Dear Marta,

Your microscope counts how often an adatom exchange takes place on Al(100). My calculation searches a model energy for the saddle point between the states before and after the exchange. This letter shows why the search stops at such a point, and how the record of the stop yields a barrier and a rate that you can test.

\section*{Why the search stops at a saddle}

Let $V(x)$ be a potential energy in $d$ coordinates with continuous third derivatives, and let $H(x)$ be its Hessian, the matrix of second derivatives. The search carries a position $x$ and a unit vector $v$. I scale time so that the mobility is one; time then has the unit length$^2$/energy. The equations of gentlest ascent are
\begin{equation}
\dot x=-(I-2vv^{T})\nabla V(x),\qquad \dot v=-(I-vv^{T})H(x)v .
\label{flow}
\end{equation}
The first reverses the force along $v$ and keeps it in all perpendicular directions. In the second, $\dot v$ is perpendicular to $v$, so $v$ keeps its unit length. At fixed $x$ it gives
\begin{equation}
\frac{d}{dt}\,v^{T}Hv=-2\,\bigl|(I-vv^{T})Hv\bigr|^{2}\le 0 ,
\end{equation}
so the curvature along $v$ falls until $v$ is an eigenvector.

At a fixed point both right-hand sides of (\ref{flow}) vanish. The matrix $I-2vv^{T}$ is a reflection and has an inverse, so $\nabla V=0$. The second equation gives $Hv=\lambda_k v$ for some eigenvalue $\lambda_k$ of $H$. Let $e_1,\dots,e_d$ be orthonormal eigenvectors, with $v=e_k$ at the fixed point.

Now set $x=x_*+\xi$ and $v=e_k+\eta$, where $\eta$ is perpendicular to $e_k$ to first order. A change of $v$ enters the first equation multiplied by $\nabla V(x_*)=0$, so it drops out. What remains is
\begin{equation}
\dot\xi=-(I-2e_ke_k^{T})H\xi,\qquad
\dot\eta=-(H-\lambda_k I)\eta+C\xi ,
\label{linear}
\end{equation}
where the matrix $C$ contains third derivatives of $V$. Because $\eta$ is absent from the first equation, the system is block triangular, and $C$ has no influence on its eigenvalues. These are
\begin{equation}
\lambda_k,\qquad -\lambda_j,\qquad -(\lambda_j-\lambda_k)\qquad (j\ne k).
\label{rates}
\end{equation}
I call a fixed point linearly stable if all these numbers are negative. The first two groups require $\lambda_k<0$ and $\lambda_j>0$ for every $j\ne k$. The third group is then negative as well. Hence the linearly stable fixed points are the pairs $(x_*,\pm e_1)$ in which $x_*$ is an index-one saddle, with one negative and $d-1$ positive Hessian eigenvalues, and $e_1$ belongs to the negative one. The lowest eigenvalue at such a saddle is automatically simple, and repeated positive eigenvalues do no harm.

By the theorem of linearised stability, every start close enough to such a pair converges to it exponentially. At a minimum of $V$ with positive curvatures, $\lambda_k>0$ for every choice of $k$, so the search is unstable there. This is a local statement: it does not say which saddle a distant start will reach.

\section*{What the computer iterates}

The program takes finite steps of size $\alpha$:
\begin{equation}
x'=x-\alpha(I-2vv^{T})\nabla V,\qquad
v'=\frac{v-\alpha(I-vv^{T})Hv}{|v-\alpha(I-vv^{T})Hv|}.
\label{map}
\end{equation}
The correction to $v$ is perpendicular to $v$, so normalisation changes it at second order in the deviations $\xi$ and $\eta$ and leaves the fixed points as they were. An eigenvalue $r$ from (\ref{rates}) becomes a factor $1+\alpha r$ per iteration. A factor lies between $-1$ and $1$ when $-2<\alpha r<0$. The stable points of the iteration are therefore the same saddles, provided that
\begin{equation}
\alpha(\lambda_{\max}-\lambda_1)<2 .
\label{step}
\end{equation}

\section*{A model of the exchange}

In the exchange the adatom enters the surface layer and a surface atom leaves it as the new adatom. I describe this with two coordinates $s$ and $u$, which are orthonormal linear combinations of the Cartesian displacements of the Al atoms. All other combinations are frozen. The assumed form of the energy is
\begin{equation}
V(s,u)=E\left(1-\frac{s^2}{b^2}\right)^{2}+\frac K2\,(u-gs)^2,\qquad E,K>0 .
\label{model}
\end{equation}
Setting $\partial V/\partial u=0$ gives $u=gs$, and $\partial V/\partial s=0$ then gives $s=0$ or $s=\pm b$. The points $(\pm b,\pm gb)$, with equal signs, are the states before and after the exchange. The origin lies higher by $E$. The Hessian at the origin is
\begin{equation}
H_0=\begin{pmatrix}Kg^2-4E/b^2&-Kg\\-Kg&K\end{pmatrix},\qquad
\det H_0=-\frac{4EK}{b^2}<0 .
\label{hessian}
\end{equation}
The negative determinant of this two-by-two matrix means one negative and one positive eigenvalue, so the origin is the attractor of the search. The unknown parameters are the barrier $E$, the stiffness $K$ and the slope $g$.

\section*{The record}

After convergence the program was restarted three times, each time for one iteration. In the first restart $x$ was displaced along the final $v$, in the second $x$ was displaced perpendicular to it, and in the third $v$ was rotated at fixed $x$. Each factor is the deviation after the iteration divided by the deviation before it, extrapolated to zero deviation. The angle $\theta$ is defined by the final $v=(\cos\theta,\sin\theta)$ in the $(s,u)$ plane. The half-distance $b$ comes from the two relaxed end states. The following values are made for this exercise and rounded as data are; the uncertainties are standard deviations, include rounding and are independent.

\begin{center}
\begin{tabular}{lll}
quantity & value & uncertainty\\ \hline
factor along $v$, $\rho_1$ & 0.906 & 0.001\\
factor across $v$, $\rho_2$ & 0.571 & 0.001\\
factor for rotation, $\rho_3$ & 0.475 & 0.001\\
angle $\theta$ (rad) & 0.237 & 0.003\\
half-distance $b$ (\AA) & 1.40 & 0.01
\end{tabular}
\end{center}

The step was $\alpha=$ 0.2 \AA$^2$/eV, a program setting without error.

\section*{From factors to curvatures}

Write $\lambda_1=-A$ and $\lambda_2=B$ at the saddle, with $A,B>0$, and let $d_i=1-\rho_i$. The factors from (\ref{rates}) give
\begin{equation}
d_1=\alpha A,\qquad d_2=\alpha B,\qquad d_3=\alpha(A+B).
\label{sumrule}
\end{equation}
Three readings determine two curvatures, and the mismatch $r=d_3-d_1-d_2$ tests them. Its standard uncertainty is $\sqrt3\,\sigma$, where $\sigma$ is the uncertainty of one factor. Here $r=$ 0.002, which is 1.15 standard uncertainties.

Since the three uncertainties are equal, I minimise the sum of squares
\begin{equation}
(d_1-\alpha A)^2+(d_2-\alpha B)^2+(d_3-\alpha A-\alpha B)^2 .
\end{equation}
Its two derivatives vanish when the first two residuals both equal minus the third. This gives
\begin{equation}
\alpha A=d_1+\frac r3,\qquad \alpha B=d_2+\frac r3 .
\label{fit}
\end{equation}
The results are $A=$ 0.473 eV/\AA$^2$ and $B=$ 2.15 eV/\AA$^2$. Both are positive, as the stability theorem demands. The product $\alpha(A+B)=$ 0.524 satisfies the step condition (\ref{step}).

\section*{From curvatures to the model}

The eigenvalues and the angle determine the whole Hessian. With $w=(-\sin\theta,\cos\theta)$,
\begin{equation}
H_0=-A\,vv^{T}+B\,ww^{T}.
\label{spectral}
\end{equation}
The lower right entry is $K$, the off-diagonal entry is $-Kg$, and the determinant is $-AB$. Comparison with (\ref{hessian}) gives
\begin{equation}
K=B\cos^2\theta-A\sin^2\theta,\quad
g=\frac{(A+B)\sin\theta\cos\theta}{K},\quad
E=\frac{b^2AB}{4K}.
\label{inverse}
\end{equation}
Replacing $v$ by $-v$ adds $\pi$ to $\theta$ and changes none of these expressions. The inversion is thus unique within the model whenever $K>0$. The data give
\begin{itemize}
\item $K=$ 2.00 eV/\AA$^2$,
\item $g=$ 0.299,
\item $E=$ 0.249 eV.
\end{itemize}

A tempting misreading treats the iteration as the continuous flow and takes $-\ln\rho/\alpha$ as a curvature. For $0<\rho<1$ this exceeds $(1-\rho)/\alpha$. Applied to $\rho_1$ and $\rho_2$, it would give $K=$ 2.62 eV/\AA$^2$ and $E=$ 0.259 eV. The resulting shift of $E$, 9.96 meV, is larger than the standard uncertainty of $E$ derived next.

\section*{How the data errors carry through}

Equation (\ref{fit}) can be written as $\alpha A=(2d_1-d_2+d_3)/3$ and $\alpha B=(-d_1+2d_2+d_3)/3$. With $\varepsilon=\sigma/\alpha$, independent errors of the $d_i$ produce
\begin{equation}
\mathrm{var}\,A=\mathrm{var}\,B=\tfrac23\varepsilon^2,\qquad
\mathrm{cov}(A,B)=-\tfrac13\varepsilon^2 .
\label{cov}
\end{equation}
To first order in the errors, any function $f(A,B,\theta,b)$ therefore has the variance
\begin{equation}
\sigma_f^2=\tfrac23\varepsilon^2\left(f_A^2-f_Af_B+f_B^2\right)
+f_\theta^2\sigma_\theta^2+f_b^2\sigma_b^2 ,
\label{prop}
\end{equation}
where subscripts on $f$ denote partial derivatives. For the barrier, differentiation of $\ln E$ from (\ref{inverse}) yields
\begin{equation}
\frac{\partial\ln E}{\partial A}=\frac{B\cos^2\theta}{AK},\quad
\frac{\partial\ln E}{\partial B}=-\frac{A\sin^2\theta}{BK},\quad
\frac{\partial\ln E}{\partial\theta}=2g,\quad
\frac{\partial\ln E}{\partial b}=\frac2b .
\label{dE}
\end{equation}
The factors contribute 0.87\,\% to the relative uncertainty of $E$, the angle 0.18\,\% and the half-distance 1.4\,\%. Added in quadrature, they give $\sigma_E=$ 4.2 meV. The half-distance contributes more variance than the other data together. Halving $\sigma_b$ would lower $\sigma_E$ to 2.8 meV.

For the other two parameters the derivatives are
\begin{equation}
K_A=-\sin^2\theta,\qquad K_B=\cos^2\theta,\qquad K_\theta=-2gK,
\label{dK}
\end{equation}
\begin{equation}
g_A=\frac{B\sin\theta\cos\theta}{K^2},\quad
g_B=-\frac{A\sin\theta\cos\theta}{K^2},\quad
g_\theta=\frac{(A+B)(B\cos^2\theta+A\sin^2\theta)}{K^2}.
\label{dg}
\end{equation}
Inserted in (\ref{prop}), they give $\sigma_K=$ 0.0054 eV/\AA$^2$ and $\sigma_g=$ 0.0041. Neither depends on $b$.

A direct trial checks the linear step. Raising $\rho_1$ by one standard uncertainty changes $A$ by $-2\varepsilon/3$ and $B$ by $+\varepsilon/3$. The full inversion then lowers $E$ by 1.78 meV, and the derivatives (\ref{dE}) predict 1.78 meV.

\section*{What you can test}

The coordinates are orthonormal combinations of displacements of equal atoms, so both carry the mass $m=$ 26.98 amu of one Al atom. I assume classical harmonic transition-state theory. Its rate for one chosen exit is
\begin{equation}
k=\frac1{2\pi}\sqrt{\frac{\det H_{\min}}{mB}}\;e^{-E/k_BT}.
\label{tst}
\end{equation}
At either end state $\partial^2V/\partial s^2=8E/b^2+Kg^2$, while the other two entries of the Hessian are those of (\ref{hessian}). Hence $\det H_{\min}=8EK/b^2=2AB$, and
\begin{equation}
k=\nu_0e^{-E/k_BT},\qquad \nu_0=\frac1{2\pi}\sqrt{\frac{2A}{m}} .
\label{rate}
\end{equation}
The prefactor contains the saddle curvature $A$ but not $B$. It is $\nu_0=$ 2.93 ps$^{-1}$, and at 100 K the predicted rate is $k=$ 0.86 s$^{-1}$.

The prefactor and the barrier share the error of $A$, so I apply (\ref{prop}) to $\ln k$ itself:
\begin{equation}
\frac{\partial\ln k}{\partial A}=\frac1{2A}-\frac{E}{k_BT}\frac{\partial\ln E}{\partial A},\qquad
\frac{\partial\ln k}{\partial q}=-\frac{E}{k_BT}\frac{\partial\ln E}{\partial q}
\quad(q=B,\theta,b).
\label{dk}
\end{equation}
The result is $\sigma_{\ln k}=$ 0.48, so one standard uncertainty multiplies or divides the rate by 1.6.

Suppose you count $N=$ 25 exchanges into one chosen final state and divide by the total waiting time. For independent events at a constant rate, the Poisson law gives this rate a relative uncertainty $1/\sqrt N$. Let your thermometer have a standard uncertainty $\sigma_T=$ 0.5 K. The difference between your $\ln k$ and mine then has the standard uncertainty
\begin{equation}
\Delta=\left[\sigma_{\ln k}^2+\frac1N+\left(\frac{E\sigma_T}{k_BT^2}\right)^2\right]^{1/2},
\label{compare}
\end{equation}
which is 0.54. A difference of several $\Delta$ would speak against the data or against one of the premises: the form (\ref{model}), the frozen coordinates or the rate law (\ref{tst}).

If the premises hold, your count also measures the barrier, through $E=k_BT\ln(\nu_0/k)$. Differentiation gives
\begin{equation}
\sigma_{E,\mathrm{count}}^2=\left(\frac{E\sigma_T}{T}\right)^2
+(k_BT)^2\left(\frac{\varepsilon^2}{6A^2}+\frac1N\right).
\label{count}
\end{equation}
For a count near the predicted rate this is an uncertainty of 2.1 meV, smaller than the 4.2 meV from the search record. The half-distance $b$, the largest source of error in my barrier, does not enter yours.

The number $N$ of counted exchanges is varied in the figure, which shows the uncertainty (\ref{count}) of your barrier for a count near the predicted rate, with $T=$ 100 K and $\sigma_T=$ 0.5 K held fixed. The curve soon drops below the uncertainty from the search record, then flattens towards the thermometer's contribution of 1.2 meV, so that further counting gains little.

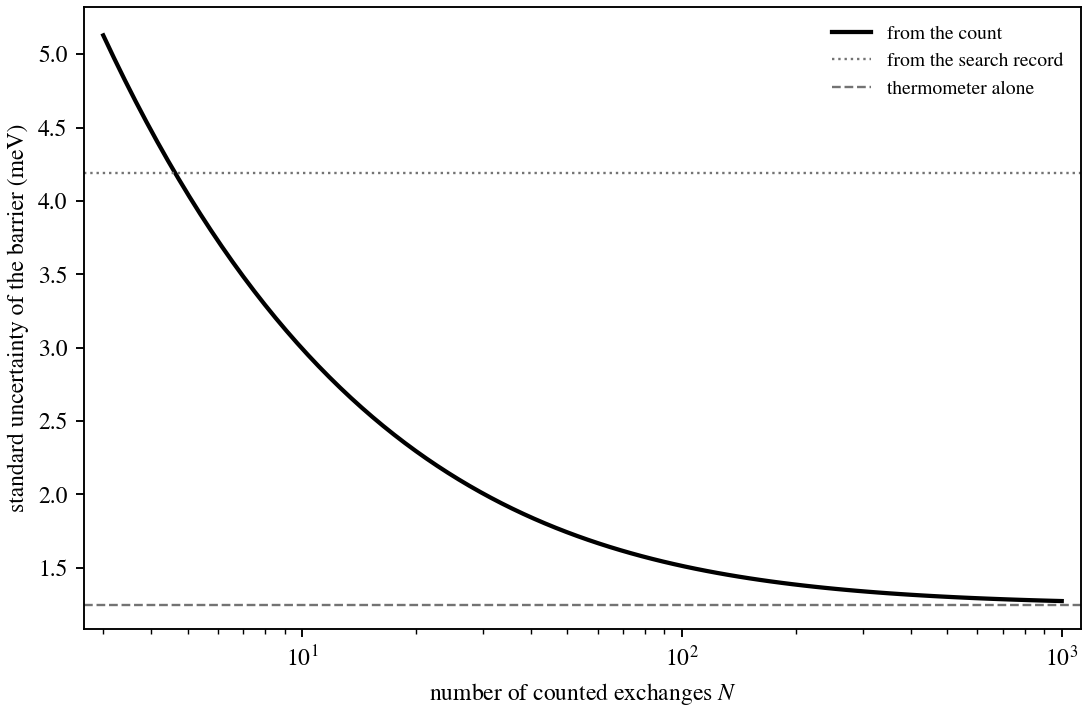

Yours,

Henrik